High-harmonic cutoff: starting the electron at the tunnel exit

The classical cutoff of high-harmonic emission, hν = Iₚ + 3.17 Uₚ, rests on the assumption that the electron is freed at the position of its ion. On this page we drop that assumption and start the electron at the outer end of the tunnelling barrier. To first order the cutoff rises by 0.324 Iₚ. We derive this shift and evaluate it for a model of helium process gas driven at 400 nm.

Premises and notation

The electron has charge −e and mass m, and the ion sits at x = 0. The laser field points along x and equals E cos φ, with phase φ = ωt. The premises are:

1. The field has constant amplitude and is uniform in space. Its magnetic force is left out, and the motion is nonrelativistic.
2. The electron is bound by a potential of zero range, with an ionisation energy Iₚ that the field does not shift. Once free, it moves classically in the laser field alone.
3. It is freed at rest at a phase φ₀. Successive half-cycles are mirror images, so we take −π/2 < φ₀ < π/2.
4. If it reaches x = 0 at a phase φ₁ with kinetic energy K, it recombines and emits a photon of energy hν = Iₚ + K. We keep returns within one period, so the travel phase τ = φ₁ − φ₀ lies between 0 and 2π.
5. It starts at x = 0. This is the assumption under study.

The quiver amplitude a and the ponderomotive energy Uₚ, which is the mean kinetic energy of the quiver motion, are

a = eE/(mω²),  Uₚ = e²E²/(4mω²),

so that eEa = 4Uₚ.

Where the assumption enters

With ξ = x/a, Newton's law reads d²ξ/dφ² = −cos φ. For an electron at rest at ξ₀ at the phase φ₀, two integrations give

dξ/dφ = sin φ₀ − sin φ,
ξ = ξ₀ + cos φ − cos φ₀ + (φ − φ₀) sin φ₀.

The return velocity u, in units of aω, and the return energy are therefore

u = sin φ₀ − sin φ₁,  K = 2Uₚu².  (1)

The return condition ξ(φ₁) = 0 is

G = −ξ₀,  where G = cos φ₁ − cos φ₀ + τ sin φ₀.  (2)

The starting point is absent from (1). It enters through (2), which decides what return phase belongs to a given birth phase. Premise 5 sets the right side of (2) to zero.

The cutoff with premise 5

Write A = τ − sin τ and B = 1 − cos τ, both positive for 0 < τ < 2π. Inserting φ₁ = φ₀ + τ gives G = A sin φ₀ − B cos φ₀, so G = 0 means

tan φ₀ = B/A.  (3)

Small changes of the two phases change G and u by

dG = τ cos φ₀ dφ₀ + u dφ₁,
du = cos φ₀ dφ₀ − cos φ₁ dφ₁.  (4)

Along the returning trajectories dG = 0, and at the largest return energy du = 0 as well. The two conditions hold together when

u = −τ cos φ₁.  (5)

Solving (3) and (5) numerically gives τ = 4.086, φ₀ = 0.313 and φ₁ = 4.399, all in radians, and u = 1.260. The cutoff is

hν = Iₚ + C Uₚ,  C = 2u² = 3.173.  (6)

At this maximum d²K/dτ² = −2.45 Uₚ. Because the curvature is not zero, a small change in the right side of (2) moves the phases of the maximum by an amount of the same order.

Dropping the assumption

We replace premise 5 by premise 5′: the electron appears at the outer end of the barrier formed by the field frozen at its value at birth.

Outside the ion the potential energy in that field is eEx cos φ₀. On the side of negative x it falls to the energy of the bound state, −Iₚ, at

x₀ = −Iₚ/(eE cos φ₀).

An electron of energy −Iₚ has zero kinetic energy at this point, in agreement with premise 3. Dividing by a and using eEa = 4Uₚ turns the return condition into

G = ε/cos φ₀,  ε = Iₚ/(4Uₚ).  (7)

The parameter ε is the barrier width at the field crest divided by the quiver amplitude, and premise 5 is the limit ε → 0.

The barrier width grows without bound as φ₀ approaches the field zero at π/2. We leave those births out and define the cutoff by the local maximum of K that goes over into (6) as ε → 0.

The first correction

At the uncorrected maximum, (5) lets us replace u by −τ cos φ₁ in the first line of (4). That line then becomes τ times the second:

dG = τ du.

This holds for any small displacement of the two phases, so we do not need to find how each of them moves. According to (7), G changes from zero to ε/cos φ₀. To first order in ε the return velocity at the maximum therefore changes by

δu = ε/(τ cos φ₀),

with the phases taken at their uncorrected values. From (1), δK = 4Uₚu δu = Iₚu/(τ cos φ₀). Using (5) once more gives δK = κIₚ, where

κ = −cos φ₁/cos φ₀ = 0.324.

The corrected cutoff is

hν = C Uₚ + (1 + κ) Iₚ = 3.17 Uₚ + 1.32 Iₚ.  (8)

Equation (8) holds under premises 1 to 4 and 5′ as an expansion to first order in ε. The terms left out start at order Uₚε², that is, at order Iₚ²/Uₚ.

The shift can be read as work. The electron starts on the negative side and comes back moving towards positive x. At a fixed birth phase it must cover the extra distance |x₀| at the end of its flight, where the force −eE cos φ₁ is positive and still accelerates it. The work over that distance is −eE cos φ₁ |x₀| = κIₚ. The force is proportional to E and the distance to 1/E, and neither contains ω. The first correction is thus independent of both the intensity and the wavelength of the driver.

The same model without the expansion

To measure the terms left out of (8), we solve (7) directly. Put T = tan φ₀ and divide (7) by cos φ₀. This gives AT − B = ε(1 + T²), a quadratic in T. The root that goes over into (3) is

T = 2(B + ε)/[A + √(A² − 4ε(B + ε))].  (9)

The other root has φ₀ → π/2 as ε → 0 and belongs to the births we left out. In terms of T, the return velocity in (1) is

u = (BT − sin τ)/√(1 + T²).  (10)

Equations (9) and (10) make K = 2Uₚu² a function of τ at given ε, and we locate its local maximum numerically.

Size of the correction at 400 nm

We represent the helium process gas by a model atom with an assumed ionisation energy Iₚ = 25 eV, driven at an assumed intensity S = 10¹⁵ W/cm². The numbers below belong to this model.

With S = ε₀cE²/2, where ε₀ is the vacuum permittivity and c the speed of light, the field amplitude is 86.8 V/nm. This gives Uₚ = 14.9 eV and a = 0.688 nm. The barrier at the crest is 0.288 nm wide, so ε = 0.418. The three treatments give these cutoff energies and wavelengths:

• Start at the ion, equation (6): 72.4 eV, or 17.1 nm.
• Start at the tunnel exit, first order, equation (8): 80.5 eV, or 15.4 nm.
• Start at the tunnel exit, equations (9) and (10): 81.6 eV, or 15.2 nm.

The first correction is 8.1 eV. It amounts to 11.2 % of the uncorrected cutoff, or 2.6 times the driver photon energy of 3.10 eV.

The higher orders together add 1.1 eV, which is less than a fifth of the first correction. The numerical solution shares its premises with (8), so this remainder measures the truncation in ε and does not test the frozen barrier of premise 5′.

Consequence for a source at 13.5 nm

A target wavelength of 13.5 nm corresponds to hν = 91.8 eV. At a fixed driver wavelength Uₚ is proportional to S, so (6) and (8) can each be solved for the intensity that places the cutoff at the target. Equation (6) requires 1.41 × 10¹⁵ W/cm², and equation (8) requires 1.24 × 10¹⁵ W/cm². To first order, starting the electron at the tunnel exit lowers the required intensity in this model by the fraction κIₚ/(hν − Iₚ), which is 12.1 %.

How much does the starting point matter as the intensity changes? The plot shows the cutoff energy against S for the three treatments, with Iₚ = 25 eV and the driver at 400 nm: the line of (8) runs parallel to that of (6), 8.1 eV above it, and so reaches the target of 91.8 eV at a lower intensity. The solution without the expansion lies slightly higher still and approaches (8) as S grows, because ε falls as 1/S.

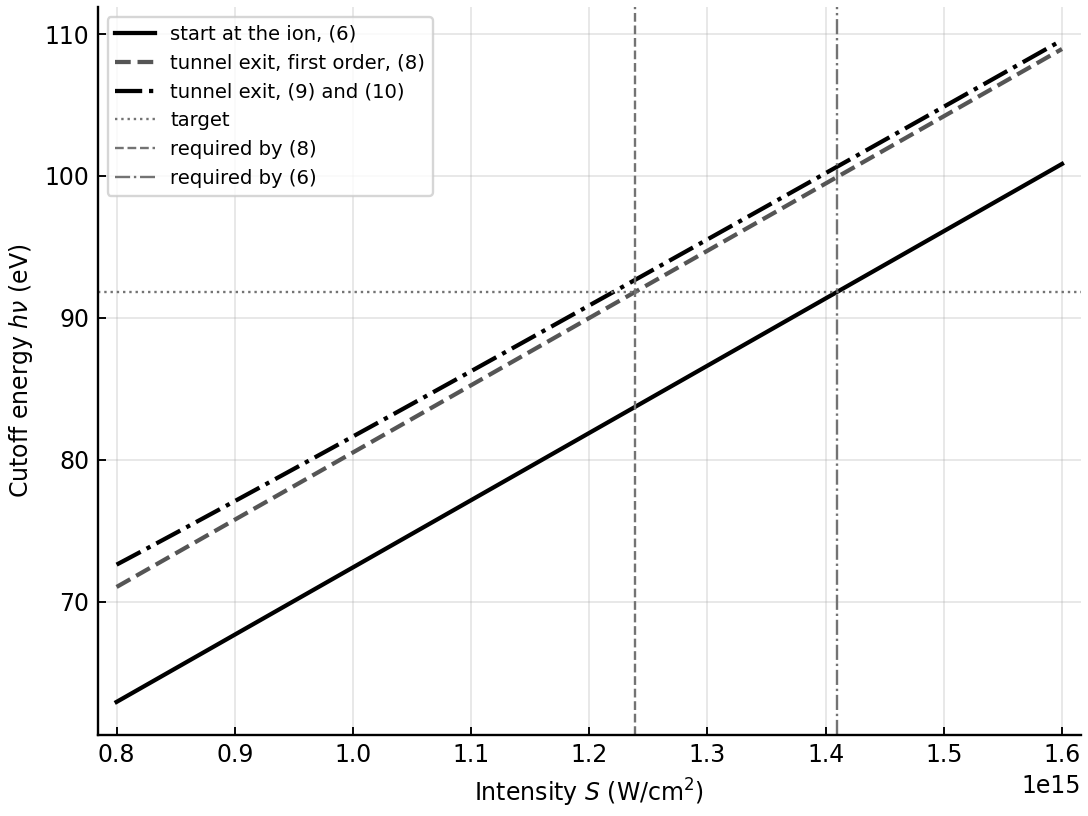

